# Height distribution of etch grass from random micromasks

A micromask is a small particle that lands on a surface during an etch and shields the material beneath it. The open surface around it keeps receding, so a pillar is left standing, and a field of such pillars is called grass. We derive the distribution of pillar heights twice: first by following one mask, then by balancing the numbers of pillars at each height.

## Model and result

The model system is the floor of a trench in SiC, with aluminium fluoride particles as the micromasks. The behaviour of floor and particles is defined by the premises P1 to P4 below.

### Conventions

The running time is $u$. The etch starts at $u=0$ and stops at $u=t$. Depth is measured downward from the position of the floor at $u=0$, when the floor is flat and free of masks.

The height $H$ of a pillar is the vertical distance from the open floor to the top of the pillar, not counting the thickness of the mask. A pillar is **capped** while it carries its mask and **bare** after it has lost it.

Each mask that has landed defines one pillar. All pillars count with the same weight, capped or bare, wide or narrow. The probability of a property is the mean number of pillars that have it divided by the mean number of all pillars, with both means taken over repeats of the etch.

### Premises

- **P1, uniform arrival.** Masks land at a constant mean flux $\Gamma$, a number per unit floor area and unit time, throughout the etch.
- **P2, exponential lifetime.** A mask protects its footprint completely until it is lost, and it is lost all at once. In a short interval $du$ this happens with probability $du/\tau$, whatever the age and the arrival time of the mask.
- **P3, vertical etching at one rate.** Every unmasked horizontal surface, whether open floor or bare pillar top, moves down at the same constant rate $R$. Sidewalls do not move.
- **P4, no overlap.** No mask lands on any part of the footprint of an earlier mask, whether that mask is still present or already lost.

### Result

Under P1 to P4, the probability that a pillar is taller than $h$ at the end of the etch is

$$
S(h)\equiv P(H>h)=\left(1-\frac{h}{Rt}\right)\exp\left(-\frac{h}{R\tau}\right),\qquad 0\le h<Rt, \tag{1}
$$

and $S(h)=0$ for $h\ge Rt$. We abbreviate

$$
D=Rt,\qquad \lambda=R\tau,\qquad x=\frac{D}{\lambda}=\frac{t}{\tau}.
$$

Here $D$ is the etched depth, $\lambda$ is the depth etched in one mean mask lifetime, and $x$ is the duration of the etch in mean lifetimes.

## Route 1: the history of one mask

This route writes the height of one pillar as a function of two random variables and integrates their joint density over the region in which the height exceeds $h$.

### Step 1. The two random variables

Pick one of the masks that landed during the etch. Call its arrival time $s$ and its lifetime $L$. The lifetime is defined as if the process went on indefinitely, so $s+L$ may exceed $t$.

By P1, a mean number $\Gamma\,ds$ of masks per unit area arrives in an interval $ds$, out of a total $\Gamma t$. The arrival time therefore has the density $1/t$ on $0\le s\le t$. The age of the pillar at the end of the etch, $A=t-s$, is uniform on the same interval.

Let $G(a)=P(L>a)$ be the probability that the mask survives to age $a$. By P2, $G(a+da)=G(a)(1-da/\tau)$, so $dG/da=-G/\tau$. With $G(0)=1$ this gives

$$
G(a)=e^{-a/\tau},
$$

and the lifetime has the density $e^{-L/\tau}/\tau$, with mean $\tau$. P2 assigns this same law to every arrival time, so $s$ and $L$ are independent. Their joint density is the product

$$
f(s,L)=\frac{1}{t}\,\frac{e^{-L/\tau}}{\tau},\qquad 0\le s\le t,\quad L\ge0. \tag{2}
$$

### Step 2. The height of the pillar

By P4 the mask lands on open floor, which by P3 lies at depth $Rs$ at that moment. The top of the pillar stays at this depth as long as the mask is present. At the end of the etch the open floor lies at depth $Rt$. There are two cases.

If $L\ge t-s$, the pillar is still capped at the end. Its top lies at depth $Rs$, and its height is $H=R(t-s)$.

If $L<t-s$, the mask is lost at time $s+L$, and the top is etched for the remaining time $t-s-L$. It ends at depth $Rs+R(t-s-L)=Rt-RL$, so the height is $H=RL$. The remaining time has cancelled: top and floor descend together, and the pillar keeps the height it had when it lost its mask.

The two cases combine into one rule,

$$
H=R\,\min(t-s,\;L). \tag{3}
$$

### Step 3. The region in which the pillar is taller than h

The smaller of two numbers exceeds a threshold when both exceed it, and fails to exceed it otherwise. By (3), the event $H>h$ is therefore the pair of conditions

$$
s<t-\frac{h}{R}\qquad\text{and}\qquad L>\frac{h}{R}.
$$

The first says that the mask arrived early enough for the floor to sink by more than $h$ before the etch stopped. The second says that the mask lasted long enough. In the $(s,L)$ plane they mark out a rectangular strip, which is empty for $h\ge Rt$. Hence $S(h)=0$ in that range.

### Step 4. Integration

For $0\le h<Rt$, the integral of (2) over the strip factorises:

$$
S(h)=\int_0^{t-h/R}\frac{ds}{t}\int_{h/R}^{\infty}\frac{e^{-L/\tau}}{\tau}\,dL
=\left(1-\frac{h}{Rt}\right)e^{-h/(R\tau)}.
$$

This is (1). The linear factor is the probability of arriving early enough, and the exponential factor is the probability of lasting long enough.

### Step 5. Capped and bare pillars

A pillar ends capped, with a height between $h$ and $h+dh$, if its age lies between $h/R$ and $(h+dh)/R$ and its mask outlives that age. The first condition has probability $dh/D$, and the second $e^{-h/\lambda}$.

A pillar ends bare in the same height interval if its lifetime lies between $h/R$ and $(h+dh)/R$ and its age is greater than that. These conditions have the probabilities $e^{-h/\lambda}\,dh/\lambda$ and $1-h/D$. The two contributions to the height density on $0\le h<D$ are thus

$$
p_{\rm c}(h)=\frac{e^{-h/\lambda}}{D},\qquad
p_{\rm b}(h)=\left(1-\frac hD\right)\frac{e^{-h/\lambda}}{\lambda}. \tag{4}
$$

Their sum $p=p_{\rm c}+p_{\rm b}$ equals $-dS/dh$, as differentiation of (1) confirms.

## Route 2: a population balance

This route starts again from P1 to P4 and uses none of equations (2) to (4). It treats the pillars as two populations on the height axis, writes their conservation laws, and solves these by Laplace transformation.

### Step 1. Densities and their velocities

Let $n(h,u)\,dh$ be the mean number of capped pillars per unit floor area with heights between $h$ and $h+dh$ at time $u$. Let $m(h,u)\,dh$ be the same quantity for bare pillars. Both vanish at $u=0$.

The height of a pillar changes at the speed of the floor minus the speed of its top. For a capped pillar this difference is $R$, because its top is at rest. For a bare pillar it is zero by P3. Capped pillars therefore cross the level $h$ with a current $R\,n(h,u)$, while bare pillars carry no current along the height axis.

### Step 2. Conservation laws

Consider the capped pillars in a fixed interval $h_1<h<h_2$. Their number rises by the current through $h_1$ and falls by the current through $h_2$. By P2 it also falls through mask loss, at the rate $1/\tau$ per pillar. By P4 no bare pillar is capped again, so there is no further gain:

$$
\frac{d}{du}\int_{h_1}^{h_2}n\,dh=R\,n(h_1,u)-R\,n(h_2,u)-\frac1\tau\int_{h_1}^{h_2}n\,dh. \tag{5}
$$

This integral form also holds when the interval contains a jump of $n$.

Each mask loss turns a capped pillar into a bare one of the same height. Bare pillars neither move along the height axis nor leave their population, so

$$
\frac{\partial m}{\partial u}=\frac{n}{\tau}. \tag{6}
$$

By P4 every arriving mask starts a new capped pillar of zero height. By P1 the current entering the height axis at $h=0$ is then

$$
R\,n(0,u)=\Gamma,\qquad u>0. \tag{7}
$$

### Step 3. Laplace transformation

The state at time $t$ does not depend on what happens later, so we may let (5) to (7) run for all $u>0$ and read off the solution at $u=t$. For a function $g(u)$ define

$$
\tilde g(q)=\int_0^\infty e^{-qu}g(u)\,du,\qquad q>0.
$$

The number of pillars per unit area in any height interval is at most $\Gamma u$, so its transform converges. For a function that starts from zero, the time derivative transforms into $q\tilde g$. Equation (5) becomes

$$
\left(q+\frac1\tau\right)\int_{h_1}^{h_2}\tilde n\,dh=R\,\tilde n(h_1,q)-R\,\tilde n(h_2,q).
$$

Differentiating with respect to $h_2$, and transforming (7), gives an ordinary differential equation with its starting value:

$$
R\,\frac{\partial\tilde n}{\partial h}=-\left(q+\frac1\tau\right)\tilde n,\qquad \tilde n(0,q)=\frac{\Gamma}{Rq}.
$$

Its solution and the transform of (6) are

$$
\tilde n=\frac{\Gamma}{Rq}\exp\left[-\left(q+\frac1\tau\right)\frac hR\right],\qquad
\tilde m=\frac{\tilde n}{q\tau}. \tag{8}
$$

### Step 4. Counting the tall pillars

The mean number of pillars per unit area that are taller than $h$ is

$$
N(h,u)=\int_h^\infty\left[n(h',u)+m(h',u)\right]dh'.
$$

By (8), $\tilde n+\tilde m=\tilde n\,(q+1/\tau)/q$. Integrating the exponential in $\tilde n$ from $h$ to infinity brings a factor $R/(q+1/\tau)$. The two factors $q+1/\tau$ cancel and leave

$$
\tilde N(h,q)=\frac{R\,\tilde n}{q}=\Gamma\,e^{-h/(R\tau)}\,\frac{e^{-qh/R}}{q^2}. \tag{9}
$$

### Step 5. Inversion and normalisation

For a delay $b\ge0$, the substitution $u\to u+b$ gives the two integrals

$$
\int_b^\infty e^{-qu}\,du=\frac{e^{-qb}}{q},\qquad
\int_b^\infty(u-b)\,e^{-qu}\,du=\frac{e^{-qb}}{q^2}.
$$

With the unit step function $\Theta$, these are the transforms of $\Theta(u-b)$ and $(u-b)\,\Theta(u-b)$. By Lerch's theorem, piecewise continuous functions of at most exponential growth that share a Laplace transform agree wherever both are continuous. Setting $b=h/R$ therefore inverts (9):

$$
N(h,u)=\Gamma\,e^{-h/(R\tau)}\left(u-\frac hR\right)\Theta\!\left(u-\frac hR\right). \tag{10}
$$

At $h=0$ this gives $N(0,t)=\Gamma t$, so the solution holds one pillar for each mask that has landed. By our convention for probabilities,

$$
S(h)=\frac{N(h,t)}{N(0,t)}=\left(1-\frac{h}{Rt}\right)e^{-h/(R\tau)}
$$

for $0\le h<Rt$, and the step function makes $S$ vanish beyond. This is again (1).

### Step 6. The two populations

The same two integrals invert (8):

$$
n=\frac{\Gamma}{R}\,e^{-h/\lambda}\,\Theta\!\left(u-\frac hR\right),\qquad
m=\frac{\Gamma}{\lambda}\,e^{-h/\lambda}\left(u-\frac hR\right)\Theta\!\left(u-\frac hR\right).
$$

The capped population has a front at $h=Ru$ and is stationary behind it. This stationary population feeds the bare one at a constant rate, so $m$ grows linearly in time once the front has passed. At $u=t$, division by $\Gamma t$ turns $n$ and $m$ into $p_{\rm c}$ and $p_{\rm b}$ of (4). The routes thus agree on each population as well as on the total.

## What each route assumes

Both routes rest on P1 to P4, which enter at different places.

| Premise | In route 1 | In route 2 |
|---|---|---|
| P1, uniform arrival | Density $1/t$ of the arrival time | Constant current at $h=0$ in (7) |
| P2, exponential lifetime | Lifetime density and the product form of (2) | Transfer term $n/\tau$ in (5) and (6) |
| P3, one vertical rate | Height rule (3) | Velocity $R$ for capped pillars, zero for bare ones |
| P4, no overlap | One mask decides the whole history of a pillar | All pillars start at zero height, and none is capped again |

Neither route assumes that different masks are statistically independent. Route 1 deals with one mask at a time. Route 2 deals with mean numbers, and the mean of a sum is the sum of the means whether or not the terms are correlated.

### Route 1: a height rule and two independent variables

Route 1 assumes that the final height is the function (3) of arrival time and lifetime, and that these two variables are independent. Their particular distributions first matter when the integrals of step 4 are evaluated. For any continuous fraction $F(s)$ of masks that have arrived by time $s$, and any survival probability $G$, the same strip gives

$$
S(h)=F\!\left(t-\frac hR\right)G\!\left(\frac hR\right),\qquad 0\le h<Rt. \tag{11}
$$

A flux that rises in proportion to time, for example, has $F=(s/t)^2$, and the linear factor in (1) is replaced by its square.

The lifetime need not have a density. If every mask lasts for the same time $\tau<t$, then $G$ is a step, and (11) gives $S=1-h/D$ for $h<\lambda$ and zero from there on. A fraction $1-\tau/t$ of the pillars then shares the single height $\lambda$.

### Route 2: densities and a loss rate fixed by the present state

Route 2 introduces no individual lifetimes. It assumes that the pillars can be described by densities on the height axis, and that a capped pillar loses its mask at a finite rate fixed by its present state.

The height of a capped pillar determines its age, $a=h/R$, so the balance can also take an age-dependent loss rate $k(a)$ and a varying flux $\Gamma(u)$. With $K(a)=\int_0^a k(a')\,da'$, step 3 then gives

$$
\tilde n=\frac{\tilde\Gamma(q)}{R}\,e^{-qh/R-K(h/R)},\qquad \tilde m=\frac{k(h/R)}{q}\,\tilde n.
$$

The sum $\tilde n+\tilde m$ equals $-\partial_h(R\tilde n/q)$, so $\tilde N=R\tilde n/q$ as before. Division by $q$ corresponds to integration over time, and $e^{-qh/R}$ to a delay. Hence, for $h<Rt$,

$$
N(h,t)=e^{-K(h/R)}\int_0^{t-h/R}\Gamma(u)\,du.
$$

After normalisation this is (11) with $G=e^{-K}$. The routes therefore agree for every lifetime law that has a finite loss rate. The fixed lifetime of the previous subsection lies outside route 2 as written, because a finite fraction of pillars at one height has no ordinary density $m$.

### Both routes: bare pillars keep their height

To isolate the role of P3, let a bare top recede at $R+v$, with $v>0$, until it reaches the floor. A capped pillar of age $A$ still has the height $RA$. A bare one has the height $RL-v(A-L)$, or zero if this expression is negative.

A height above $h$ requires $A>h/R$. Given that, a bare pillar exceeds $h$ when $L>L_*=(h+vA)/(R+v)$. Since $L_*<A$, the condition $L>L_*$ also includes all capped pillars of that age. Counting vanished pillars as having zero height, we obtain for $0\le h<D$

$$
S_v(h)=\int_{h/R}^{t}e^{-L_*/\tau}\,\frac{dA}{t}
=e^{-h/\lambda}\,\frac{1-e^{-\kappa(1-h/D)}}{\kappa},\qquad
\kappa=\frac{v\,x}{R+v}. \tag{12}
$$

Because $1-e^{-y}<y$ for $y>0$, this is smaller than (1), and it tends to (1) as $v\to0$. Vertical etching alone thus does not suffice for (1): the equality of the two rates in P3 is a separate requirement.

### Both routes: masks do not overlap

The effect of dropping P4 can be bounded with two added premises. Let the masks be discs of diameter $d$, and let their centres land as a uniform Poisson process in space and time, independent of the lifetimes.

Two footprints overlap when their centres are closer than $d$. For a mask at least $d$ from the trench walls, the number of other centres that land within this distance during the etch is Poisson distributed with mean

$$
\mu=\pi d^2\,\Gamma t.
$$

The mask is isolated with probability $e^{-\mu}$. This event is independent of its own arrival time and lifetime, so the isolated pillars obey (1).

Let $S'(h)$ be the probability that one of the remaining pillars exceeds $h$, however its height is defined. The probability for all pillars is $S_{\rm all}=e^{-\mu}S+(1-e^{-\mu})S'$. Both $S$ and $S'$ lie between 0 and 1, so

$$
\left|S_{\rm all}(h)-S(h)\right|\le1-e^{-\mu}. \tag{13}
$$

## Consequences for a model trench

### Capped fraction, mean height and quantiles

Write $w=(D-h)/\lambda$. Integrating $p_{\rm c}$ from $h$ to $D$ and dividing by $S(h)$ gives the capped share among the pillars taller than $h$:

$$
f_{\rm c}(h)=\frac{1-e^{-w}}{w}. \tag{14}
$$

At $h=0$ we have $w=x$, and (14) is the capped fraction of all pillars.

The mean of a non-negative variable is the integral of its probability of exceeding $h$, so

$$
\langle H\rangle=\int_0^D S\,dh=\lambda\left[1-\frac{1-e^{-x}}{x}\right]. \tag{15}
$$

The population picture gives (15) without this integral. Each capped pillar adds to the summed height of all pillars at the rate $R$, and to the mean number of bare pillars at the rate $1/\tau$. Both totals start from zero, so the summed height is $R\tau$ times the number of bare pillars. This means $\langle H\rangle=\lambda\,[1-f_{\rm c}(0)]$, which is (15).

For $\tau\to\infty$ at fixed $D$, the heights become uniform between 0 and $D$, with mean $D/2$. For $t\to\infty$ at fixed $\lambda$, they become exponential, with mean $\lambda$. The flux $\Gamma$ cancels from (1), so it sets the number of pillars without changing their height distribution.

In terms of $w$, equation (1) reads $S=(w/x)\,e^{w-x}$. The height $h_\eta$ exceeded by a fraction $\eta$ of the pillars therefore satisfies $we^w=\eta xe^x$. With the principal branch $W$ of the Lambert function, defined by $W(y)e^{W(y)}=y$,

$$
h_\eta=D-\lambda\,W(\eta xe^x). \tag{16}
$$

### Numbers

Take an etch time of 500 s. The assumed parameters of the model are an etch rate of 10 nm/s, a mean mask lifetime of 100 s, a mask flux of 10⁵ cm⁻² s⁻¹ and a mask diameter of 50 nm. The results below belong to this model and are not measured properties of SiC or aluminium fluoride.

The etched depth is $D$ = 5000 nm and the decay length is $\lambda$ = 1000 nm. The floor carries 5.00 × 10⁷ pillars per cm², of which 19.9 % are still capped at the end. Equations (1), (10) and (14) give:

| $h$ (nm) | $S(h)$ | Pillars taller than $h$ (cm⁻²) | Capped share among them (%) |
|---|---|---|---|
| 500 | 0.546 | 2.73 × 10⁷ | 22.0 |
| 1000 | 0.294 | 1.47 × 10⁷ | 24.5 |
| 2000 | 0.0812 | 4.06 × 10⁶ | 31.7 |
| 4000 | 0.00366 | 1.83 × 10⁵ | 63.2 |

By (15) the mean height is 801 nm. By (16) the median is lower, at 572 nm, and a fraction 0.01 of the pillars exceeds 3440 nm.

The fraction $S(h)$ of pillars taller than $h$ falls ever further below the long-etch limit $e^{-h/\lambda}$ as $h$ approaches the etched depth, because only the earliest masks can leave such tall pillars. The figure shows both on a logarithmic scale for $D$ = 5000 nm and $\lambda$ = 1000 nm, with $S$ split by (14) into its capped and bare parts. Bare pillars make up most of the field, but the two parts cross at $h$ = 3406 nm, and beyond this height the capped part is the larger.

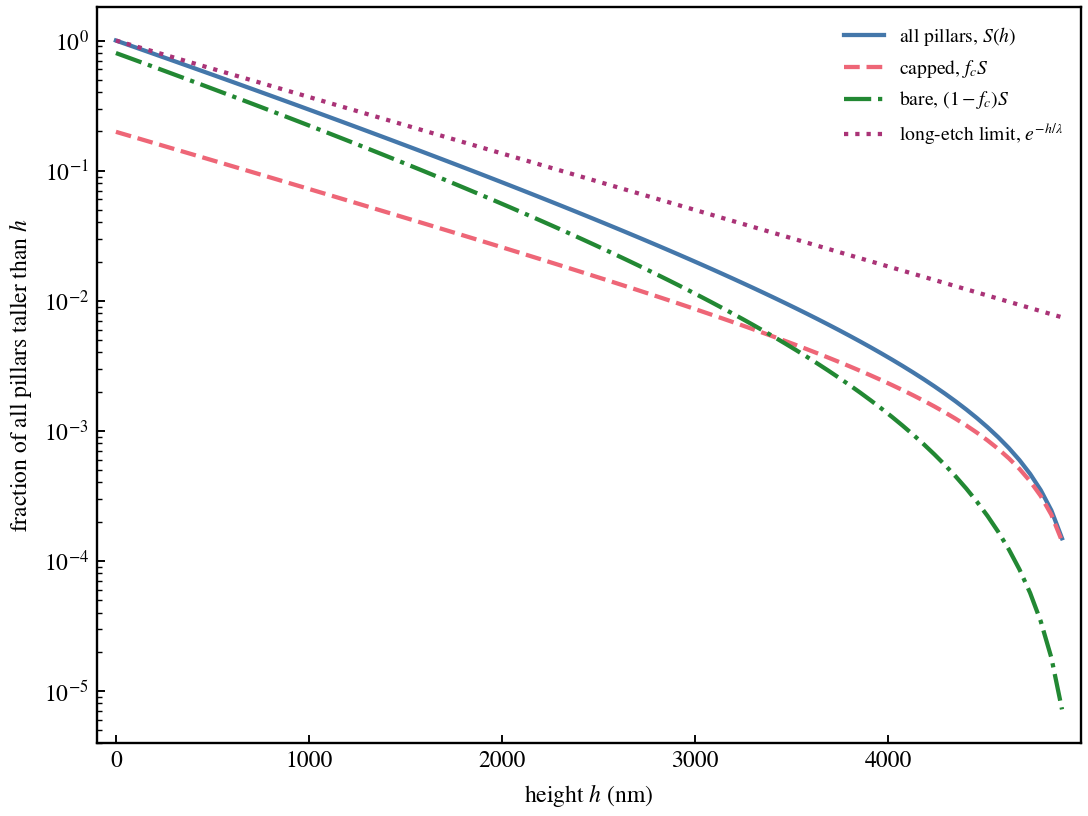

If P4 is replaced by Poisson landing, (13) limits the absolute change in $S$ to 0.0039. If instead P3 is relaxed by an assumed excess rate $v$ = 2 nm/s on bare tops, (12) lowers the probability of exceeding 1000 nm from 0.294 to 0.215.